\section{Apparent activation energy of the failure time of an oxide mask}

\subsection{Premises, conventions and statement}

An oxide mask of thickness $d$ occupies $0<x<d$ and covers p-type silicon, which occupies $x>d$. From time $t=0$ the outer face of the mask is in contact with phosphorus vapour of low concentration, at a constant temperature $T$ between 1000 and 1200~$^\circ$C. The premises are as follows.

\begin{itemize}
\item The vapour fixes the phosphorus concentration $C_s$ in the oxide at $x=0$. Oxide and silicon contain no phosphorus at $t=0$.
\item Low concentration is taken to mean linear diffusion: the diffusivities $D_{\mathrm{ox}}$ in the oxide and $D_{\mathrm{Si}}$ in the silicon do not depend on the phosphorus concentration. The thickness $d$ stays constant, and the silicon is semi-infinite.
\item At $x=d$ the flux is continuous and the two concentrations are in the equilibrium ratio $m=c_{\mathrm{Si}}/c_{\mathrm{ox}}$.
\item The mask fails at the first time $t_{\mathrm{fail}}$ at which the phosphorus concentration on the silicon side of the interface equals the acceptor concentration $c_B$ of the silicon.
\end{itemize}

Let $\beta=1/(k_BT)$. The temperature enters through
\begin{equation}
D_{\mathrm{ox}}\propto e^{-E\beta},\qquad C_s\propto e^{-H\beta},
\label{eq:arrh}
\end{equation}
with constant $E$ and $H$, while $m$, $D_{\mathrm{Si}}/D_{\mathrm{ox}}$, $c_B$ and $d$ are held fixed. The apparent activation energy is the local slope of an Arrhenius plot of the failure time,
\begin{equation}
E_{\mathrm{app}}=\frac{d\ln t_{\mathrm{fail}}}{d\beta},
\label{eq:def}
\end{equation}
so that it is positive when the mask fails sooner at higher temperature. With
\begin{equation}
z=\frac{d}{2\sqrt{D_{\mathrm{ox}}t_{\mathrm{fail}}}}
\label{eq:z}
\end{equation}
the result is
\begin{equation}
E_{\mathrm{app}}=E+\frac{H}{z^2}\left[1+O\!\left(\frac{1}{z^2}\right)\right]\qquad (z\to\infty).
\label{eq:result}
\end{equation}
Here $z$ is evaluated at the temperature at which the slope is taken.

Three dimensionless combinations recur below:
\begin{equation}
g=m\sqrt{\frac{D_{\mathrm{Si}}}{D_{\mathrm{ox}}}},\qquad
\rho=\frac{g-1}{g+1},\qquad
K=m(1-\rho)=\frac{2m}{1+g}.
\label{eq:grk}
\end{equation}
All three are independent of temperature under the premises, and $|\rho|<1$ because $g>0$.

\subsection{First derivation: images in real space}

\paragraph{Concentration profile.}
The function $\mathrm{erfc}[(a\pm x)/(2\sqrt{Dt})]$ solves the diffusion equation with diffusivity $D$ for every constant $a$. Superpose such functions in the oxide,
\begin{equation}
c_{\mathrm{ox}}=C_s\sum_{n=0}^{\infty}\rho^n\left[
\mathrm{erfc}\frac{2nd+x}{2\sqrt{D_{\mathrm{ox}}t}}
-\rho\,\mathrm{erfc}\frac{2(n+1)d-x}{2\sqrt{D_{\mathrm{ox}}t}}\right],
\label{eq:ox}
\end{equation}
and in the silicon,
\begin{equation}
c_{\mathrm{Si}}=KC_s\sum_{n=0}^{\infty}\rho^n\,
\mathrm{erfc}\!\left[\frac{(2n+1)d}{2\sqrt{D_{\mathrm{ox}}t}}+\frac{x-d}{2\sqrt{D_{\mathrm{Si}}t}}\right].
\label{eq:si}
\end{equation}
The factor $\rho^n$ makes both series converge, and they may be differentiated term by term for $t>0$. The conditions are checked in turn.

At $x=0$ the series \eqref{eq:ox} telescopes. The second part of term $n$ cancels the first part of term $n+1$, and $C_s\,\mathrm{erfc}(0)=C_s$ remains. As $t\to0$ every argument at a point $x>0$ tends to infinity, so both concentrations vanish there. At $x=d$ the oxide side gives
\begin{equation}
c_{\mathrm{ox}}(d,t)=C_s(1-\rho)\sum_{n=0}^{\infty}\rho^n\,\mathrm{erfc}\frac{(2n+1)d}{2\sqrt{D_{\mathrm{ox}}t}},
\end{equation}
and the silicon side is $m$ times this, as required. For the fluxes, $d\,\mathrm{erfc}(u)/du=-(2/\sqrt\pi)e^{-u^2}$ gives
\begin{align}
-D_{\mathrm{ox}}\left.\frac{\partial c_{\mathrm{ox}}}{\partial x}\right|_{d}
&=C_s(1+\rho)\sqrt{\frac{D_{\mathrm{ox}}}{\pi t}}\sum_{n=0}^{\infty}\rho^n e^{-(2n+1)^2d^2/(4D_{\mathrm{ox}}t)},\\
-D_{\mathrm{Si}}\left.\frac{\partial c_{\mathrm{Si}}}{\partial x}\right|_{d}
&=C_sK\sqrt{\frac{D_{\mathrm{Si}}}{\pi t}}\sum_{n=0}^{\infty}\rho^n e^{-(2n+1)^2d^2/(4D_{\mathrm{ox}}t)}.
\end{align}
They agree because $1+\rho=2g/(1+g)=K\sqrt{D_{\mathrm{Si}}/D_{\mathrm{ox}}}$. The bounded solution of this linear problem is unique, so \eqref{eq:ox} and \eqref{eq:si} are the profile.

\paragraph{Failure condition.}
Setting $c_{\mathrm{Si}}(d,t_{\mathrm{fail}})=c_B$ gives
\begin{equation}
S(z)=\frac{c_B}{KC_s},\qquad
S(z)=\sum_{n=0}^{\infty}\rho^n\,\mathrm{erfc}[(2n+1)z].
\label{eq:fail}
\end{equation}
The derivative of $S$ is
\begin{equation}
S'(z)=-\frac{2}{\sqrt\pi}\,P(z),\qquad
P(z)=\sum_{n=0}^{\infty}\rho^n(2n+1)e^{-(2n+1)^2z^2}.
\label{eq:P}
\end{equation}
Write $P=e^{-z^2}(1+\epsilon_P)$. Since $(2n+1)^2-1=4n(n+1)\ge 8n$ and $2n+1\le3^n$,
\begin{equation}
|\epsilon_P|\le\sum_{n=1}^{\infty}\left(3e^{-8z^2}\right)^n
=\frac{3e^{-8z^2}}{1-3e^{-8z^2}}\equiv\delta(z).
\label{eq:delta}
\end{equation}
For $z\ge1$ this bound is below 1, so $P>0$ and $S$ decreases strictly there. During a run the variable $d/(2\sqrt{D_{\mathrm{ox}}t})$ falls from infinity. If $c_B/(KC_s)<S(1)$, the first crossing therefore lies at one definite $z>1$, and $z\to\infty$ as $c_B/(KC_s)\to0$.

\paragraph{Differentiation with respect to $\beta$.}
From \eqref{eq:arrh}, the logarithm of the right-hand side of \eqref{eq:fail} has slope $+H$ in $\beta$. Hence
\begin{equation}
\frac{S'(z)}{S(z)}\frac{dz}{d\beta}=H,\qquad
\frac{dz}{d\beta}=-\frac{\sqrt\pi}{2}\,H\,\frac{S(z)}{P(z)}.
\label{eq:dz}
\end{equation}
Equation \eqref{eq:z} gives $t_{\mathrm{fail}}=d^2/(4D_{\mathrm{ox}}z^2)$, so
\begin{equation}
E_{\mathrm{app}}=E-\frac{2}{z}\frac{dz}{d\beta}=E+H\,Q(z),\qquad
Q(z)=\frac{\sqrt\pi\,S(z)}{z\,P(z)}.
\label{eq:Q}
\end{equation}
This holds for every $z>1$, before any expansion.

\paragraph{Large $z$.}
Integration by parts gives
\begin{equation}
\mathrm{erfc}(z)=\frac{e^{-z^2}}{\sqrt\pi\,z}-\frac{1}{\sqrt\pi}\int_z^\infty\frac{e^{-u^2}}{u^2}\,du .
\end{equation}
The last integral is positive. Writing its integrand as $2ue^{-u^2}/(2u^3)$ and replacing $u^{-3}$ by $z^{-3}$ shows that it is smaller than $e^{-z^2}/(2z^3)$. Therefore
\begin{equation}
1-\frac{1}{2z^2}<\sqrt\pi\,z\,e^{z^2}\mathrm{erfc}(z)<1 .
\label{eq:bounds}
\end{equation}
The remaining images are bounded in the same way as those in $P$. The function
\begin{equation}
e^{x^2}\mathrm{erfc}(x)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2-2xs}\,ds
\end{equation}
decreases with $x$, so $\mathrm{erfc}[(2n+1)z]\le e^{-4n(n+1)z^2}\mathrm{erfc}(z)$. Thus $S=\mathrm{erfc}(z)(1+\epsilon_S)$ with $|\epsilon_S|\le\delta(z)$, and
\begin{equation}
z^2Q(z)=\sqrt\pi\,z\,e^{z^2}\mathrm{erfc}(z)\,\frac{1+\epsilon_S}{1+\epsilon_P}
=1+O\!\left(\frac{1}{z^2}\right).
\end{equation}
Insertion into \eqref{eq:Q} gives \eqref{eq:result}.

\subsection{Second derivation: time exponent from a contour integral}

\paragraph{Balance at failure.}
Let $c_i(t)$ be the phosphorus concentration on the silicon side of the interface. The problem is linear in $C_s$. Its lengths can be measured in units of $d$ and its times in units of $d^2/D_{\mathrm{ox}}$, after which only the fixed ratios $m$ and $D_{\mathrm{Si}}/D_{\mathrm{ox}}$ remain. Hence
\begin{equation}
c_i=C_s\,\Phi(\tau),\qquad \tau=\frac{D_{\mathrm{ox}}t}{d^2}.
\label{eq:scaling}
\end{equation}
Define the time exponent at failure,
\begin{equation}
\nu=\left.\frac{\partial\ln c_i}{\partial\ln t}\right|_{t_{\mathrm{fail}}}
=\frac{d\ln\Phi}{d\ln\tau}.
\end{equation}
When $\beta$ changes, the concentration at failure must remain $c_B$. Differentiation of $\ln C_s+\ln\Phi(\tau)=\ln c_B$ gives
\begin{equation}
-H+\nu\,(E_{\mathrm{app}}-E)=0,\qquad
E_{\mathrm{app}}=E+\frac{H}{\nu}.
\label{eq:nu}
\end{equation}
It remains to find $\nu$, which is done here without a profile in real space.

\paragraph{Laplace transform.}
Let a hat denote the transform with variable $p$, and let $q=\sqrt{p/D_{\mathrm{ox}}}$ with positive real part. In the silicon the decaying solution is proportional to $\exp[-(x-d)\sqrt{p/D_{\mathrm{Si}}}]$, so the flux entering it is $\sqrt{pD_{\mathrm{Si}}}\,\hat c_i$. In the oxide,
\begin{equation}
\hat c_{\mathrm{ox}}=\frac{\hat c_i}{m}\left\{\cosh[q(d-x)]+g\,\sinh[q(d-x)]\right\}
\end{equation}
has the value $\hat c_i/m$ and the flux $\sqrt{pD_{\mathrm{ox}}}\,g\,\hat c_i/m=\sqrt{pD_{\mathrm{Si}}}\,\hat c_i$ at $x=d$, so both interface conditions are met. The condition $\hat c_{\mathrm{ox}}=C_s/p$ at $x=0$ then gives
\begin{equation}
\hat c_i=\frac{C_s}{p}\,\frac{m}{\cosh qd+g\sinh qd}
=\frac{KC_s}{p}\,\frac{e^{-qd}}{1-\rho e^{-2qd}} .
\label{eq:lap}
\end{equation}

\paragraph{Contour through the saddle.}
The inversion integral of $\hat c_i$ runs along a vertical line with $\mathrm{Re}\,p>0$. At $t=t_{\mathrm{fail}}$ substitute $pt=z^2w^2$ with $\mathrm{Re}\,w>0$. Then $qd=2z^2w$ and $dp/p=2\,dw/w$, and the exponent becomes
\begin{equation}
pt-qd=z^2(w^2-2w),
\end{equation}
which is stationary at $w=1$. The integrand is analytic for $\mathrm{Re}\,w>0$, because $|\rho e^{-4z^2w}|<1$ there.

The path can be moved to the line $w=1+iy$ with real $y$. To see this, consider the connecting arcs $w=Re^{i\varphi}$, on which $\mathrm{Re}\,w^2\le a$ for a constant $a$ set by the original path. Where $\cos\varphi\ge\frac12$, one has $\mathrm{Re}(w^2-2w)\le a-R$. Where $0\le\cos\varphi<\frac12$, one has $\cos2\varphi<-\frac12$ and $\mathrm{Re}(w^2-2w)\le-R^2/2$. The arcs therefore contribute nothing as $R\to\infty$.

On the new line $w^2-2w=-1-y^2$ holds identically, so
\begin{equation}
c_i=\frac{KC_s}{\pi}e^{-z^2}A,\qquad
A=\int_{-\infty}^{\infty}\frac{e^{-z^2y^2}}{1+iy}\,W\,dy,
\label{eq:A}
\end{equation}
with $W=[1-\rho e^{-4z^2(1+iy)}]^{-1}$. Because $c_i(0)=0$, the transform of $\partial c_i/\partial t$ is $p\,\hat c_i$. The integral for $t\,\partial c_i/\partial t$ thus has the extra factor $pt=z^2(1+iy)^2$:
\begin{equation}
t\frac{\partial c_i}{\partial t}=\frac{KC_s}{\pi}z^2e^{-z^2}B,\qquad
B=\int_{-\infty}^{\infty}e^{-z^2y^2}(1+iy)\,W\,dy .
\label{eq:B}
\end{equation}
The ratio of the two is the exponent, $\nu=z^2B/A$.

\paragraph{Large $z$.}
On the line, $|W-1|\le e^{-4z^2}/(1-e^{-4z^2})$. Replacing $W$ by 1 therefore changes $A$ and $B$ by relative amounts $O(e^{-4z^2})$. The parts odd in $y$ then integrate to zero, which leaves
\begin{equation}
B\simeq\int_{-\infty}^{\infty}e^{-z^2y^2}dy=\frac{\sqrt\pi}{z},\qquad
A\simeq\int_{-\infty}^{\infty}\frac{e^{-z^2y^2}}{1+y^2}\,dy .
\end{equation}
The inequalities $1-y^2\le(1+y^2)^{-1}\le1-y^2+y^4$ and the Gaussian averages $\langle y^2\rangle=1/(2z^2)$ and $\langle y^4\rangle=3/(4z^4)$ give
\begin{equation}
A=\frac{\sqrt\pi}{z}\left[1-\frac{1}{2z^2}+O\!\left(\frac1{z^4}\right)\right].
\end{equation}
Consequently $1/\nu=A/(z^2B)$, and \eqref{eq:nu} becomes
\begin{equation}
E_{\mathrm{app}}=E+\frac{H}{z^2}\left[1-\frac{1}{2z^2}+O\!\left(\frac1{z^4}\right)\right].
\label{eq:next}
\end{equation}
This is \eqref{eq:result} with its first correction. The leading term has a direct reading: near failure the interface concentration grows locally as $t^{\nu}$ with $\nu\simeq z^2$, so a change of the source by a small relative amount is offset by a relative change of the time that is smaller by the factor $z^2$.

\subsection{Evaluation for a model mask}

All parameters in this subsection are assumed, and the numbers are those of the model. The mask has $d=$ 200~nm, $E=$ 3.5~eV and $H=$ 1~eV. The fixed ratios are $m=$ 10 and $D_{\mathrm{Si}}/D_{\mathrm{ox}}=$ 100. At 1100~$^\circ$C, $D_{\mathrm{ox}}=$ 0.1~nm$^2$/s and $c_B/C_s=$ 0.0001. Equation \eqref{eq:arrh} supplies the values at the other temperatures. The root of \eqref{eq:fail} gives $z$, and \eqref{eq:Q} gives $E_{\mathrm{app}}$, with the series cut after $n=2$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ ($^\circ$C) & $z$ & $t_{\mathrm{fail}}$ (hours) & $E+HQ$ (eV) & $E+H/z^2$ (eV)\\
\hline
1000 & 2.33 & 52.2 & 3.670 & 3.684\\
1100 & 2.46 & 4.59 & 3.654 & 3.665\\
1200 & 2.57 & 0.566 & 3.642 & 3.652\\
\hline
\end{tabular}
\end{center}

The source becomes richer with temperature, so $z$ rises and $E_{\mathrm{app}}$ falls towards $E$. A straight line through the two outer failure times in the Arrhenius plot has the slope 3.656~eV, which lies between the local slopes at its ends. At 1100~$^\circ$C the corrected form \eqref{eq:next}, without its remainder, gives 3.652~eV.

The leading term lies above the full result and the corrected form below it, and both close in on it as $z$ grows. The curves show $(E_{\mathrm{app}}-E)/H$ against $z$ for fixed $m=$ 10 and $D_{\mathrm{Si}}/D_{\mathrm{ox}}=$ 100, and the vertical line marks $z=$ 2.46 of the model mask at 1100~$^\circ$C.

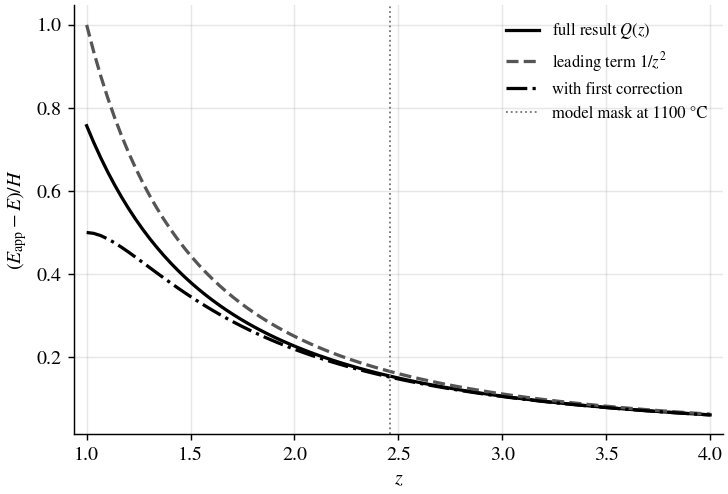

\subsection{What each route assumes}

\paragraph{Both routes.}
Each run is isothermal. Diffusion is linear, the mask thickness is constant, and the surface and interface equilibria hold from $t=0$. The silicon is semi-infinite and free of phosphorus at the start. The quantities $m$, $D_{\mathrm{Si}}/D_{\mathrm{ox}}$, $c_B$ and $d$ do not vary with temperature. The final form requires large $z$, which by \eqref{eq:fail} means small $c_B/(KC_s)$. If instead $c_B\propto e^{-G\beta}$ with constant $G$, the slope of $\ln(c_B/C_s)$ is $H-G$, and $H-G$ replaces $H$ in the result.

\paragraph{First route.}
It assumes that the bounded solution is unique, which identifies the image series with the profile. It also needs $S'(z)\ne0$, so that the failure condition can be solved for $z$ and differentiated; this was shown for $z\ge1$. The large-$z$ step rests on bounds for the complementary error function.

\paragraph{Second route.}
It assumes that the concentrations have Laplace transforms and that the inversion path may be moved to the line through the saddle, which follows from analyticity and the decay on the arcs. It needs $\nu\ne0$, which holds for large $z$ because $\nu/z^2\to1$. It uses neither the image series nor the complementary error function. Its balance \eqref{eq:nu} needs less than the rest: it follows from the scaling form \eqref{eq:scaling}, a fixed $c_B$ and $d$, and a nonzero $\nu$.